# NF₃ conversion in a stirred remote source with molar expansion

I want the steady conversion $X$ of NF₃ in a well-mixed plasma source held at fixed pressure and fixed gas temperature. The net reaction is

$$\mathrm{NF_3}\;\rightarrow\;\tfrac12\,\mathrm{N_2}+3\,\mathrm{F},$$

so one particle becomes $\tfrac12+3=\tfrac72$ particles, a gain of $\tfrac52$. The result I derive twice is

$$X\left(1+\tfrac52\,yX\right)=\mathrm{Da}\,(1-X),\qquad \mathrm{Da}=\frac{k_d n_e V N}{Q}.$$

## Conventions

- "Particle" means any free neutral: an NF₃ or N₂ molecule, or an Ar or F atom.
- $Q$ is the total inlet particle rate, in particles per second. A fraction $y$ of it is NF₃, with $0<y\le 1$, and the rest is Ar.
- $X$ is the fraction of the fed NF₃ that is dissociated before it leaves.
- $V$ is the source volume, and $N$ is the total particle density in it. I treat the gas as ideal and let the neutrals carry the pressure, so $N=p/(k_BT)$ is fixed by $p$ and $T$, whatever the composition.
- $k_d$ is the rate coefficient for removal of NF₃ by electrons, and $n_e$ is the electron density. I write $\nu=k_dn_e$ for the removal frequency of one NF₃ molecule and take it as uniform and constant in time.
- Each removal event leads to the full net reaction. NF₃ does not re-form, F does not recombine, and intermediates such as NF₂, NF and N hold no share of the particle count.

With these symbols $\mathrm{Da}=\nu NV/Q$. It is the removal frequency times $NV/Q$, the time the feed would need to supply one full inventory of particles.

## Route 1: balance of species flows

I draw the control surface around the source and count what crosses it per second in the steady state.

**Outlet flows.** NF₃ enters at the rate $yQ$, and a fraction $X$ of it reacts. The reaction therefore consumes $yQX$ molecules per second. The stoichiometry gives the outlet rates:

- NF₃: $yQ(1-X)$
- N₂: $\tfrac12\,yQX$
- F: $3\,yQX$
- Ar: $(1-y)Q$

I check the atoms. Nitrogen leaves at $yQ(1-X)+2\cdot\tfrac12\,yQX=yQ$, which is its inlet rate. Fluorine leaves at $3yQ(1-X)+3yQX=3yQ$, which is also its inlet rate.

**Total outlet flow.** The sum of the four rates is

$$Q_{\rm out}=Q\left[y(1-X)+\tfrac12\,yX+3yX+1-y\right]=Q\left(1+\tfrac52\,yX\right).$$

This larger flow has to leave the source, because the pressure is held constant.

**Density of NF₃ in the source.** The source is well mixed, so the gas leaving it has the composition of the gas inside. The mole fraction of NF₃ inside equals its share of the outlet flow:

$$\frac{n_{\rm NF_3}}{N}=\frac{yQ(1-X)}{Q_{\rm out}}=\frac{y(1-X)}{1+\tfrac52\,yX}.$$

The numerator describes depletion by reaction. The denominator describes dilution by the products.

**Closing the balance.** Electrons remove NF₃ at the rate $k_dn_e\,n_{\rm NF_3}V$ in the whole volume. This must equal the consumption $yQX$ found from the flows:

$$yQX=k_dn_eVN\,\frac{y(1-X)}{1+\tfrac52\,yX}.$$

I divide by $yQ$, which is allowed because $y>0$, and multiply by $1+\tfrac52yX$:

$$X\left(1+\tfrac52\,yX\right)=\frac{k_dn_eVN}{Q}\,(1-X)=\mathrm{Da}\,(1-X).$$

This is the result.

## Route 2: life history of single particles

Now I write no outlet flow and no species balance. I follow one particle after another and add up the time they spend in the source.

**Two competing fates.** In a well-mixed volume every particle has the same chance per unit time of being swept out. I call it $1/\tau$, with $\tau$ still unknown. An NF₃ molecule also has the chance $\nu$ per unit time of being dissociated. The probability that it is still present and intact at a time $t$ after entry is therefore

$$S(t)=e^{-(\nu+1/\tau)t}.$$

**Probability of dissociation.** The molecule dissociates between $t$ and $t+dt$ with probability $\nu S(t)\,dt$. Integrating over all times gives

$$X=\int_0^\infty \nu\,e^{-(\nu+1/\tau)t}\,dt=\frac{\nu}{\nu+1/\tau}=\frac{\nu\tau}{1+\nu\tau}.$$

Averaged over many molecules this probability is the conversion. Solved for the product $\nu\tau$ it reads

$$\nu\tau=\frac{X}{1-X}.$$

**Time spent as NF₃.** The mean time for which the molecule is present and intact is

$$\int_0^\infty S(t)\,dt=\frac{\tau}{1+\nu\tau}=\tau(1-X).$$

The last step uses $1-X=1/(1+\nu\tau)$.

**Time spent by the products.** The chance of being swept out does not depend on a particle's age or origin. A product particle thus remains for a mean time $\tau$ counted from its formation. One dissociation yields three F atoms and half an N₂ molecule; I credit each N₂ in equal halves to its two parent molecules. A dissociated NF₃ therefore adds a mean particle-time of $\tfrac72\tau$ after its dissociation, and this happens with probability $X$.

**Particle-time per fed particle.** One fed NF₃ contributes on average

$$w_{\rm NF_3}=\tau(1-X)+\tfrac72\,X\tau=\tau\left(1+\tfrac52X\right).$$

One fed Ar atom contributes $w_{\rm Ar}=\tau$. The mean over the feed is

$$w=y\,w_{\rm NF_3}+(1-y)\,w_{\rm Ar}=\tau\left(1+\tfrac52\,yX\right).$$

**Counting the inventory.** I watch the source for a long span $\Theta$. It holds $NV$ particles throughout, so the particle-time accumulated in the span is $NV\Theta$. In the same span $Q\Theta$ particles are fed, and they bring a total of $Q\Theta w$. The two totals differ by edge terms: the time still to be spent by particles present at the start, and the time spent after the end by those present then. Both have finite means that do not grow with $\Theta$. After division by $\Theta$ they vanish for $\Theta\to\infty$, which leaves

$$NV=Qw=Q\tau\left(1+\tfrac52\,yX\right).$$

This is Little's law, with the time of the products credited to the parent. It fixes the unknown $\tau$.

**Eliminating the dwell time.** I multiply by $\nu/Q$ and insert $\nu\tau=X/(1-X)$:

$$\mathrm{Da}=\frac{\nu NV}{Q}=\nu\tau\left(1+\tfrac52\,yX\right)=\frac{X}{1-X}\left(1+\tfrac52\,yX\right).$$

Multiplication by $1-X$ gives $X(1+\tfrac52yX)=\mathrm{Da}(1-X)$, the same equation as in Route 1.

## Solving for the conversion

**One physical root.** I define

$$f(X)=X\left(1+\tfrac52\,yX\right)-\mathrm{Da}(1-X).$$

For $\mathrm{Da}>0$ I have $f(0)=-\mathrm{Da}<0$ and $f(1)=1+\tfrac52y>0$. The derivative $f'(X)=1+\mathrm{Da}+5yX$ is positive for $X\ge0$. Hence exactly one root lies between 0 and 1.

**Closed form.** Collecting powers gives $\tfrac52yX^2+(1+\mathrm{Da})X-\mathrm{Da}=0$. The positive root, written so that it stays regular as $y\to0$, is

$$X=\frac{2\,\mathrm{Da}}{1+\mathrm{Da}+\sqrt{(1+\mathrm{Da})^2+10\,y\,\mathrm{Da}}}.$$

For $y\to0$ the square root tends to $1+\mathrm{Da}$, and $X$ tends to

$$X_0=\frac{\mathrm{Da}}{1+\mathrm{Da}}.$$

This is the conversion without expansion.

**Expansion lowers the conversion.** At $X_0$ the terms without $y$ cancel, so $f(X_0)=\tfrac52yX_0^2>0$. Since $f$ increases, its root lies below $X_0$. Differentiating the quadratic at fixed $\mathrm{Da}$ gives the slope

$$\frac{\partial X}{\partial y}=-\frac{\tfrac52X^2}{1+\mathrm{Da}+5yX}<0.$$

At fixed $\mathrm{Da}$ a richer feed therefore has a lower fractional conversion. Route 2 shows the cause: the dwell time is $\tau=(NV/Q)/(1+\tfrac52yX)$, so the products shorten the stay of every particle.

The lowering of the conversion by expansion shows when I plot the closed form against $\mathrm{Da}$ for $y=1/4$ and $y=1$, together with the limit $X_0$. The curve for the richer feed lies lower throughout, and the gap to $X_0$ is widest at intermediate $\mathrm{Da}$ and narrows towards both ends.

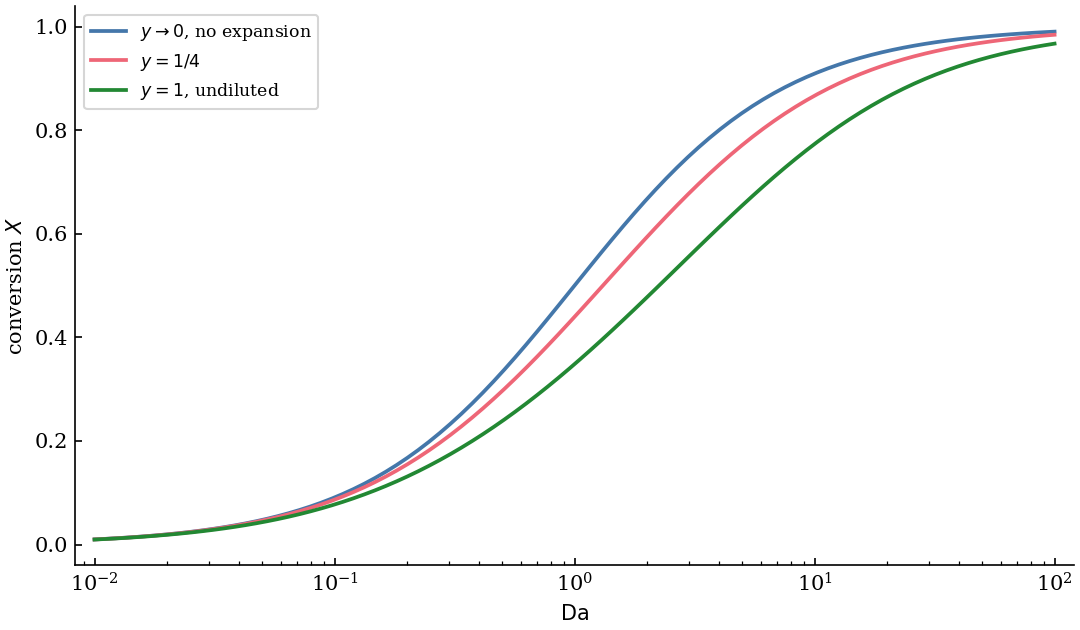

## Undiluted NF₃ at Da = 0.3

I set $y=1$ and $\mathrm{Da}=$ 0.3. The closed form gives

$X=$ 0.1731, against $X_0=$ 0.2308 without expansion.

The expansion takes away 25.0 % of the conversion that the constant-flow formula would give. As a check by substitution, the left side $X(1+\tfrac52X)$ is 0.2481 and the right side $\mathrm{Da}(1-X)$ is 0.2481.

The outlet flow is 1.433 times the inlet flow. Its composition follows from the outlet rates of Route 1:

| Species | Outlet rate divided by $Q$ | Mole fraction |
|---|---|---|
| NF₃ | 0.827 | 0.577 |
| F | 0.519 | 0.362 |
| N₂ | 0.0866 | 0.0604 |

Each fed NF₃ molecule thus delivers on average 0.519 free F atoms to the outlet of the source.

**Effect of dilution at the same Da.** I keep $\mathrm{Da}$ at 0.3, hold the total inlet rate $Q$ fixed and replace part of the NF₃ by Ar:

| Feed fraction $y$ | Conversion $X$ | F atoms out per inlet particle, $3yX$ |
|---|---|---|
| 1 | 0.173 | 0.519 |
| 1/2 | 0.194 | 0.292 |
| 1/4 | 0.210 | 0.157 |

The conversion rises with dilution, while the F output falls because less NF₃ is fed.

**Da needed to recover the lost conversion.** I ask which value $\mathrm{Da}'$ brings the undiluted feed up to $X_0$. The result equation gives

$$\mathrm{Da}'=\frac{X_0}{1-X_0}\left(1+\tfrac52X_0\right)=\mathrm{Da}\left(1+\tfrac52X_0\right),$$

because $X_0/(1-X_0)=\mathrm{Da}$. The number is $\mathrm{Da}'=$ 0.473. At fixed $V$, $N$ and $Q$ the product $k_dn_e$ must rise by the factor 1.58.

**A model source with dimensions.** To put times to these ratios I assume a pressure of 300 Pa, a gas temperature of 600 K, a volume of 100 cm³ and an inlet rate of 2 × 10²⁰ s⁻¹. The steps are:

1. The particle density is $N=p/(k_BT)=$ 3.62 × 10¹⁶ cm⁻³.
2. The feed needs $NV/Q=$ 18.1 ms to supply one inventory.
3. The given $\mathrm{Da}$ then requires $\nu=\mathrm{Da}\,Q/(NV)=$ 16.6 s⁻¹.
4. The actual mean dwell time is $\tau=(NV/Q)/(1+\tfrac52X)=$ 12.6 ms.
5. The survival formula of Route 2 returns $X=\nu\tau/(1+\nu\tau)=$ 0.1731, in agreement with the closed form.

These times belong to the assumed model source. The conversion itself depends on $y$ and $\mathrm{Da}$ alone, as the closed form shows.

## What each route assumes

**Both routes** use the premises listed under the conventions: an ideal gas at fixed $p$ and $T$, a steady state, removal of NF₃ at the constant frequency $\nu=k_dn_e$, and the complete net reaction after each removal. The factor $\tfrac52$ rests on that last premise. If F atoms paired to F₂ inside the source, fewer particles would be formed per NF₃ and the factor would be smaller.

**Route 1** assumes in addition:

- The outlet flow carries each species in proportion to its density in the source. This turns a ratio of flows into a ratio of densities.
- The NF₃ density is uniform, so the volume rate is $k_dn_e\,n_{\rm NF_3}V$.
- The list of outlet species is complete. The total flow $Q_{\rm out}$ is their sum.

It needs no statement about how long an individual particle stays.

**Route 2** assumes in addition:

- Each particle has the same constant chance $1/\tau$ per unit time of leaving, independent of its species, age and origin. This gives the exponential survival law and the mean stay $\tau$ of a newly formed product.
- Dissociation and sweep-out act independently on an NF₃ molecule, so their frequencies add.
- The products appear at the moment of dissociation, so that no particle-time is spent in intermediates.
- The feed is steady and the mean stay finite, so the edge terms drop out of the long-time count.

It needs no expression for the outlet flow. The expansion enters through the particle-time of the products, whereas in Route 1 it enters through the dilution of NF₃ in the outlet gas.